# Response of a bonded interface to twist, misfit and temperature

**The question.** GaAs is bonded to germanium with a twist of 0.1°. How does the period of the interfacial dislocation network respond if the twist is raised, removed or reversed, if the misfit is doubled, or if the wafers are warmer when they meet?

**What the period counts.** Take a flat, untilted interface between two unstrained square lattices. The substrate has period $p_1$. The upper crystal has period $p_2$ and is turned counterclockwise by $\theta$. For nearly equal periods and $|\theta|\ll1$, their basic reciprocal vectors form close pairs, such as

$$\mathbf g_1=\frac{2\pi}{p_1}(1,0),\qquad \mathbf g_2=\frac{2\pi}{p_2}(\cos\theta,\sin\theta).$$

The local registry at position $\mathbf r$ is set by the phase $\mathbf q\cdot\mathbf r$, where $\mathbf q=\mathbf g_2-\mathbf g_1$. This phase advances by one cycle over $D=2\pi/|\mathbf q|$, so the law of cosines gives

$$D=\frac{p_1p_2}{\sqrt{p_1^2+p_2^2-2p_1p_2\cos\theta}}.\tag{1}$$

The perpendicular pair gives $\mathbf q$ turned by a right angle, so the moiré is square.

**From moiré to dislocations.** Suppose the interface relaxes into patches in register, each cycle of this phase gathering into one dislocation with a Burgers vector of one lattice period along $\mathbf g_1$. These lines run perpendicular to $\mathbf q$ with spacing $D$. The counterclockwise angle $\psi$ from $\mathbf g_1$ to $\mathbf q$ obeys

$$\tan\psi=\frac{p_1\sin\theta}{p_1\cos\theta-p_2}.\tag{2}$$

At $\psi=0$ the lines are perpendicular to their Burgers vector (edge character). At $|\psi|=\pi/2$ they are parallel to it (screw character).

**Why misfit and twist add in quadrature.** Define the mean period $p=\sqrt{p_1p_2}$, the misfit $f=(p_1-p_2)/p$ and $t=2\sin(\theta/2)$. The expression under the root in (1) equals $p^2(f^2+t^2)$, hence

$$D=\frac{p}{\sqrt{f^2+t^2}}\approx\frac{p}{\sqrt{f^2+\theta^2}}.\tag{3}$$

To first order, misfit changes the length of the reciprocal vector and twist moves its tip sideways. They are the legs of a right triangle whose hypotenuse is $p/D$, and $\tan\psi\approx\theta/f$. Since $|\theta|(1-\theta^2/24)\le|t|\le|\theta|$, replacing $t$ by $\theta$ lowers $D$ by a fraction of at most $\theta^2/24$, here 1.3 × 10⁻⁷.

**The model.** Represent GaAs on germanium by a model pair with assumed values $p$ = 0.4 nm and $f$ = 0.001 at 293 K. All results below belong to this model. The twist is $\theta$ = 0.00175 rad, and the starting period is $D_0$ = 199 nm.

**Which cause has more leverage.** Differentiating (3) gives

$$\frac{dD}{D}=\frac{dp}{p}-w_f\frac{df}{f}-w_t\frac{dt}{t},\qquad w_f=\frac{f^2}{f^2+t^2},\quad w_t=1-w_f.\tag{4}$$

Here $w_t$ = 0.753 and $w_f$ = 0.247, so a fractional change of twist counts for more than the same fractional change of misfit. Multiplying one leg by a finite factor $k$ at fixed $p$ multiplies $D$ by $[1+(k^2-1)w]^{-1/2}$, where $w$ is that leg's weight.

**Predictions for twist and misfit.** Treat $t$ as proportional to $\theta$.

- *Twist up by a tenth.* The hypotenuse grows, so $D$ falls. To first order the fractional loss is $w_t/10$, or 7.5%.
- *Twist doubled.* One leg doubles while the other stays, so $D$ falls but remains above $D_0/2$. The factor is $(1+3w_t)^{-1/2}$ = 0.554, and the lines turn toward screw character.
- *Twist removed.* $D$ rises by the factor $w_f^{-1/2}$ = 2.01 to $p/|f|$, the largest period that alignment can give at this misfit. An edge network remains.
- *Twist reversed.* $D$ is even in $\theta$ and does not change, while $\psi$ changes sign.
- *Misfit doubled at fixed mean period.* $D$ is multiplied by $(1+3w_f)^{-1/2}$ = 0.758. The loss is smaller than for doubled twist because $w_f<w_t$. The lines turn toward edge character.

**Prediction for warmer bonding.** Let both wafers expand freely through $\Delta T$ = 200 K before contact, with $p_i\propto e^{\alpha_i\Delta T}$ and expansion coefficients assumed constant. For the substrate take the compiled germanium value $\alpha_1$ = 5.7 ppm/K (Kaye and Laby, 293 K). For the upper crystal assume $\alpha_2$ = 7 ppm/K.

The shorter lattice then expands faster, so the misfit shrinks and $D$ rises. Because $df/dT=(\alpha_1-\alpha_2)\sqrt{1+f^2/4}\approx\alpha_1-\alpha_2$, equation (4) gives

$$\frac{\Delta D}{D}\approx\left[\frac{\alpha_1+\alpha_2}{2}+\frac{w_f}{f}(\alpha_2-\alpha_1)\right]\Delta T.$$

The common expansion contributes 0.13%. The difference of the coefficients, amplified by $w_f/f$ = 247, contributes 6.4%.

**The calculation.** Equations (1) and (2), evaluated for each change separately, give:

| Change | $D$ (nm) | Change of $D$ (%) | $\psi$ (degrees) |
|---|---|---|---|
| None | 199 | 0 | 60.2 |
| Twist up by a tenth | 185 | −7.08 | 62.5 |
| Twist doubled | 110 | −44.6 | 74.1 |
| Twist removed | 400 | +101 | 0 |
| Twist reversed | 199 | 0 | −60.2 |
| Misfit doubled | 151 | −24.2 | 41.2 |
| Bonded warmer | 211 | +6.24 | 67.1 |

The last row gives the period at the bonding temperature. Every sign is as predicted, and both first-order estimates differ from the calculated changes by less than a tenth of their size.

Because misfit and twist add in quadrature, $D$ plotted against $\theta$ forms a symmetric peak of height $p/|f|$, shown for the starting pair ($p$ = 0.4 nm, $f$ = 0.001), for doubled misfit at the same $p$, and for the starting pair warmed by 200 K before contact. At zero twist, doubling the misfit lowers the period from 400 nm to 200 nm, while warmer bonding raises it to 541 nm. At the starting twist of 0.1° the curves are already much closer, and beyond it they converge toward $p/|\theta|$ as the misfit loses its leverage.

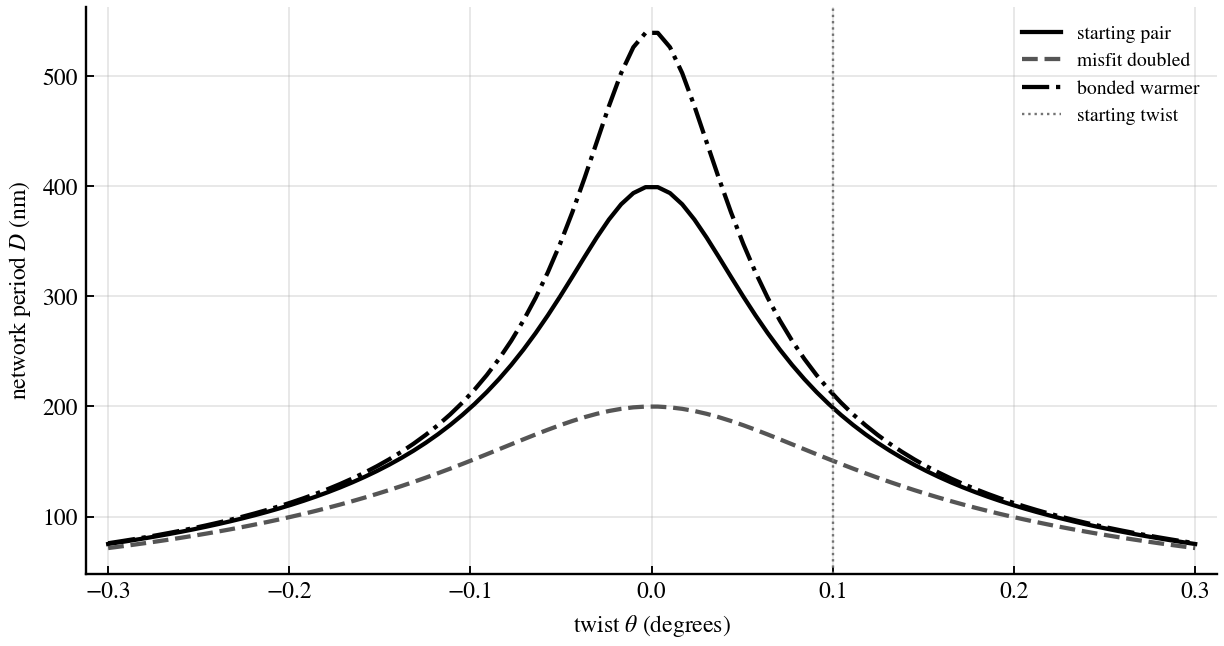

**Heating after bonding is a different change.** Suppose the dislocations are pinned and the substrate imposes its in-plane expansion on the upper crystal. Both periods then scale by $e^{\alpha_1\Delta T}$, leaving $f$ and $\theta$ fixed. By (3), $D$ grows by 0.11%, against 6.2% for the same temperature rise before contact.